Set time of a reoxidised gap: from defective cells to a Weibull law

What I want is the distribution of the time to set when a constant voltage is applied across a thin oxide gap in a TaOx filament. I divide the gap into cells, let each cell become defective at a random time, and call the gap set when one column of cells is defective from end to end. The result is a closed formula for a finite number of columns. Its limit for many columns is a Weibull law, and I also derive bounds on the distance between the two.

1. Premises and notation

The gap has thickness d along the current and cross-section A. I cut it into cubic cells of edge a, which gives

n = d/a cells in each column, N = A/a² columns side by side.

Both n and N are positive integers. The premises are these.

(P1) The voltage is switched on at t = 0 and held constant. At t = 0 no cell is defective.

(P2) A cell that has become defective stays defective for as long as the voltage is on.

(P3) The times at which the cells become defective are independent and have the same distribution. The probability that a given cell is defective at time t is

p(t) = (t/τ)^α for 0 ≤ t ≤ τ, and p(t) = 1 for t > τ,

with α > 0. The scale τ and the exponent α belong to the chosen voltage and temperature.

(P4) A conducting path runs straight along a column. It is complete when all n cells of that column are defective. Paths that step sideways between columns are not counted.

(P5) The set time T is the moment at which the first column is complete.

I write F(t) = P(T ≤ t) for the set-time distribution and S(t) = 1 − F(t) for the fraction of gaps still unset. The Weibull convention is

F(t) = 1 − exp[−(t/t63)^β],

with slope β and scale t63. At t = t63 this gives F = 1 − 1/e. On a Weibull plot I draw ln W against ln t, where W = −ln(1 − F). A Weibull law is then a straight line of slope β.

The same premises describe forming if d is the thickness of the whole film and A the electrode area, with the values of α and τ that belong to that case.

2. The law for finite N

I start with one column. By P2, all its cells are defective at time t when the last of them has become defective no later than t. The column time is therefore the maximum of n cell times. By independence the probabilities multiply:

P(column complete at t) = p(t)^n ≡ x(t).

Next I take all N columns. By P5 the set time is the minimum of the N column times. The gap is unset at t when every column is incomplete. Different columns share no cells, so P3 makes them independent, and

S(t) = [1 − p(t)^n]^N,

F(t) = 1 − [1 − p(t)^n]^N. (1)

I check the counting on two columns of two cells. With two defective cells, 2 arrangements contain a complete column. With three defective cells, all 4 arrangements do, and with four there is 1 arrangement. Hence

F = 2p²(1 − p)² + 4p³(1 − p) + p⁴ = 2p² − p⁴ = 1 − (1 − p²)²,

which is (1) with n = N = 2.

Inserting the power law of P3 and defining β = αn, I get for 0 ≤ t ≤ τ

x(t) = (t/τ)^β, F(t) = 1 − [1 − (t/τ)^β]^N. (2)

F at time t depends on p at that same time alone. If the power law is assumed just up to some time t*, then (2) still holds for t ≤ t*.

3. The Weibull limit

Equation (2) contains N in two roles: as an exponent, and in the time by which the weakest column is complete. I separate them with the scaled variable

y = N x = N (t/τ)^β.

Then S = (1 − y/N)^N for 0 ≤ y ≤ N. At fixed y, the standard limit of the exponential gives

(1 − y/N)^N → exp(−y) as N → ∞.

So for many columns

F(t) ≈ 1 − exp[−N (t/τ)^(αn)]. (3)

To read off the scale I write the exponent as (t/t63)^β. This requires N τ^(−β) = t63^(−β), and therefore

β = αn, t63 = τ N^(−1/(αn)). (4)

This is the percolation Weibull law. The slope comes from the number of cells in series, and the scale also contains the number of columns in parallel.

At t = t63 the probability for one cell is

p(t63) = (t63/τ)^α = N^(−1/n),

and the probability for one column is p^n = 1/N. The expected number of complete columns at that time is N p^n = 1.

4. How far the limit is from the finite-N law

I want a bound that holds at every time, so I compare exp(−y) with (1 − y/N)^N directly. Let z = y/N, with 0 ≤ z ≤ 1.

Upper bound. From exp(−z) ≥ 1 − z, raised to the power N, I get

S ≤ exp(−y).

Lower bound. From exp(z) ≥ 1 + z,

(1 − z) exp(z) ≥ (1 − z)(1 + z) = 1 − z².

I raise this to the power N and use Bernoulli's inequality, (1 − w)^N ≥ 1 − N w for 0 ≤ w ≤ 1 and integer N ≥ 1, with w = z² = y²/N²:

S exp(y) ≥ (1 − y²/N²)^N ≥ 1 − y²/N.

Together,

exp(−y) (1 − y²/N) ≤ S ≤ exp(−y). (5)

For t > τ I have S = 0 and y > N ≥ 1, so the left side of (5) is negative and the right side positive. The bounds therefore hold at all times.

Two consequences follow. First, the Weibull law gives an unset fraction that is at least as large as that of the finite-N law. Second, the absolute error satisfies

0 ≤ exp(−y) − S ≤ y² exp(−y)/N.

The derivative of y² exp(−y) is (2y − y²) exp(−y). It is positive for 0 < y < 2 and negative for y > 2, so the maximum lies at y = 2 and equals 4/e². Hence

0 ≤ F(finite N) − F(Weibull) ≤ 4/(e² N) at every t. (6)

The absolute error vanishes as 1/N, uniformly in time. For the relative error of the unset fraction, (5) gives the sufficient condition y² ≪ N, which is the same as N p^(2n) ≪ 1. This matters when I ask for very small unset fractions, because they belong to large y.

5. Slope and scale of the finite-N law

From (2), W = −N ln(1 − x). For any N this is proportional to the number of columns. Changing the area from A₁ to A₂ at fixed d, a, α and τ shifts the whole curve on the Weibull plot vertically by ln(A₂/A₁), without changing its shape.

For the local slope I use dx/d ln t = βx:

m(t) = d ln W/d ln t = β x / {(1 − x)[−ln(1 − x)]}. (7)

To bound it I write −ln(1 − x) as the integral of 1/(1 − u) from u = 0 to x. The integrand lies between 1 and 1/(1 − x), so

x ≤ −ln(1 − x) ≤ x/(1 − x).

Inserted in (7) this gives

β ≤ m(t) ≤ β/(1 − x).

The slope is therefore αn at early times, where x → 0, and it is bounded by αn/(1 − x) later.

The time at which the finite-N law reaches 1 − 1/e follows from (1 − x)^N = 1/e, so x = 1 − exp(−1/N) and

t63(N) = τ [1 − exp(−1/N)]^(1/β). (8)

At that time −ln(1 − x) = 1/N and x/(1 − x) = exp(1/N) − 1. Equation (7) then reduces to

m = β N [exp(1/N) − 1]. (9)

For N → ∞, N[1 − exp(−1/N)] → 1 and N[exp(1/N) − 1] → 1, so (8) and (9) go over into the scale and slope of (4).

6. Pulse length for a required unset fraction

Let q be the fraction of gaps that may remain unset after a pulse of length t_q. From S = q,

x = 1 − q^(1/N),

t_q = τ [1 − q^(1/N)]^(1/β) (finite N), (10)

t_q = t63 [ln(1/q)]^(1/β) (Weibull). (11)

Since q^(1/N) = exp[−ln(1/q)/N] ≥ 1 − ln(1/q)/N, the bracket in (10) is at most ln(1/q)/N. The finite-N time is thus no longer than the Weibull time. A pulse chosen from (11) leaves at most the fraction q unset within the premises.

7. Mean set time

For a non-negative random time the mean is the integral of S over t. With c = 1/β and the substitution v = (t/τ)^β, dt = τ c v^(c−1) dv,

⟨T⟩ = τ c ∫₀¹ v^(c−1) (1 − v)^N dv.

The integral is the beta function B(c, N + 1), so

⟨T⟩ = τ Γ(1 + c) Γ(N + 1)/Γ(N + 1 + c). (12)

To compare this with the Weibull law, I integrate (5) over time. With t = t63 y^c, the upper bound gives

∫ exp(−y) dt = t63 c ∫₀^∞ y^(c−1) exp(−y) dy = t63 Γ(1 + c),

which is the Weibull mean. The correction term gives

(1/N) ∫ y² exp(−y) dt = (t63/N) c Γ(2 + c) = (t63/N) c(1 + c) Γ(1 + c).

Therefore

t63 Γ(1 + c) [1 − c(1 + c)/N] ≤ ⟨T⟩ ≤ t63 Γ(1 + c). (13)

The mean of the finite-N law also approaches the Weibull mean at fixed β as N grows.

8. Dependence on gap thickness and area

With n = d/a and N = A/a², (4) becomes

β = αd/a, ln(τ/t63) = [a/(αd)] ln(A/a²).

I hold α, τ and a fixed. For τ and α this means that the conditions acting on each cell are kept the same when d changes. Then:

- One more layer of cells raises the slope by α.
- For N > 1, a thicker gap has a larger t63, which approaches τ from below as n → ∞.
- Multiplying the area by a factor k multiplies t63 by k^(−1/β). The larger the slope, the weaker this area dependence.

The Weibull line itself is

ln W = ln N + αn ln(t/τ).

At t = τ the second term vanishes for every n. The straight lines for different gap thicknesses, extended to t = τ, all meet at ln W = ln N. This is a property of the extended lines: by (2), the finite-N curve has W → ∞ as t → τ.

9. Numerical illustration: set across a reoxidised gap

I take a gap of d = 1 nm in a TaOx filament. The remaining inputs are assumed model parameters: cell edge a = 0.25 nm, a square filament cross-section of side 10 nm, exponent α = 0.4, and cell time scale τ = 1000 ns at the applied set voltage. The times below are results of this model and not measured properties of TaOx.

The extension of the Weibull lines towards t = τ in section 8 is plotted here for gaps of 0.75, 1 and 1.25 nm, with a, the cross-section, α and τ held at the values just given. The thicker the gap, the steeper the line and the later it reaches F = 1 − 1/e, and all three lines run together at ln W = ln N. The finite-N curve, drawn for the 1 nm gap, follows its Weibull line at early times and bends upwards from it close to τ.

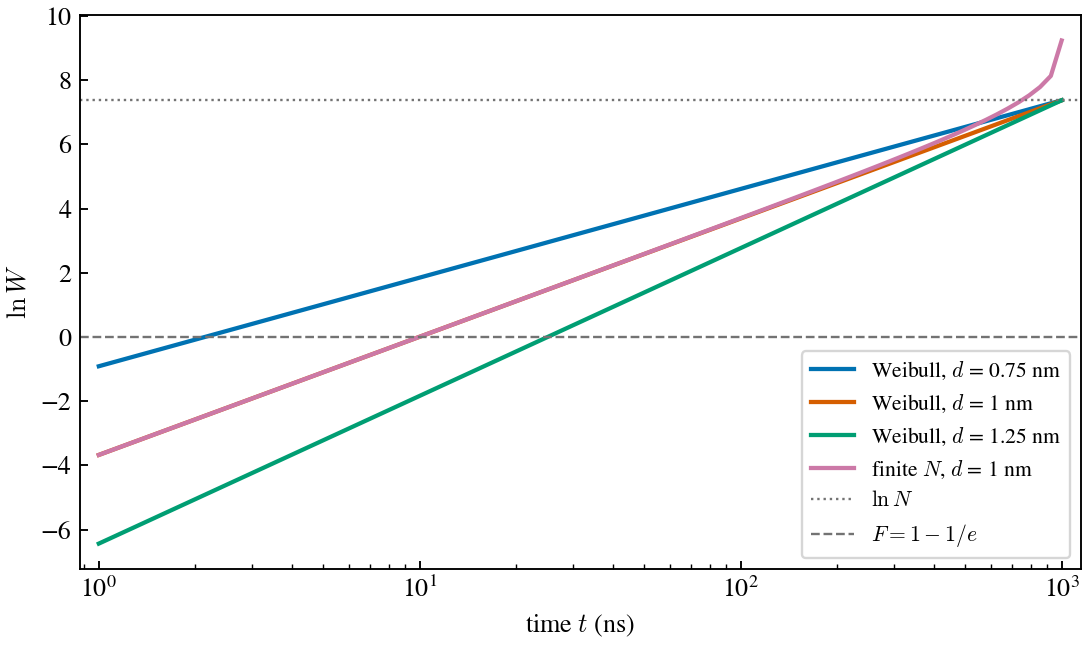

The counts are

n = d/a = 4, N = A/a² = 1600.

Equation (4) gives the slope and scale:

β = αn = 1.60,
t63 = τ N^(−1/β) = 9.94 ns.

At this time a single cell is defective with probability p = N^(−1/n) = 0.158, and a single column is complete with probability 1/N = 6.25 × 10⁻⁴.

For comparison, the finite-N expressions (8) and (9) give t63(N) = 9.9389 ns and a local slope m = 1.6005. With the same number of figures, the Weibull values are 9.9409 ns and 1.6000. The bound (6) on the difference between the two distributions is 3.38 × 10⁻⁴.

The pulse lengths from (10) and (11) are:

Unset fraction q | finite N, t_q in ns | Weibull, t_q in ns
0.99 | 0.5608 | 0.5608
0.5 | 7.905 | 7.906
10⁻⁶ | 51.17 | 51.30

In the last row y = ln(1/q) = 13.8, and the relative error bound y²/N for the unset fraction is 0.119. Applying the Weibull pulse length of that row in the finite-N law leaves the fraction (1 − y/N)^N = 9.42 × 10⁻⁷ unset, which is below the required q, as section 6 demands.

The mean set time from (12) is 8.9099 ns, and the Weibull mean is 8.9127 ns. For this model gap the set-time distribution is thus a Weibull law of slope 1.60 and scale 9.94 ns, within the distribution error bound stated above.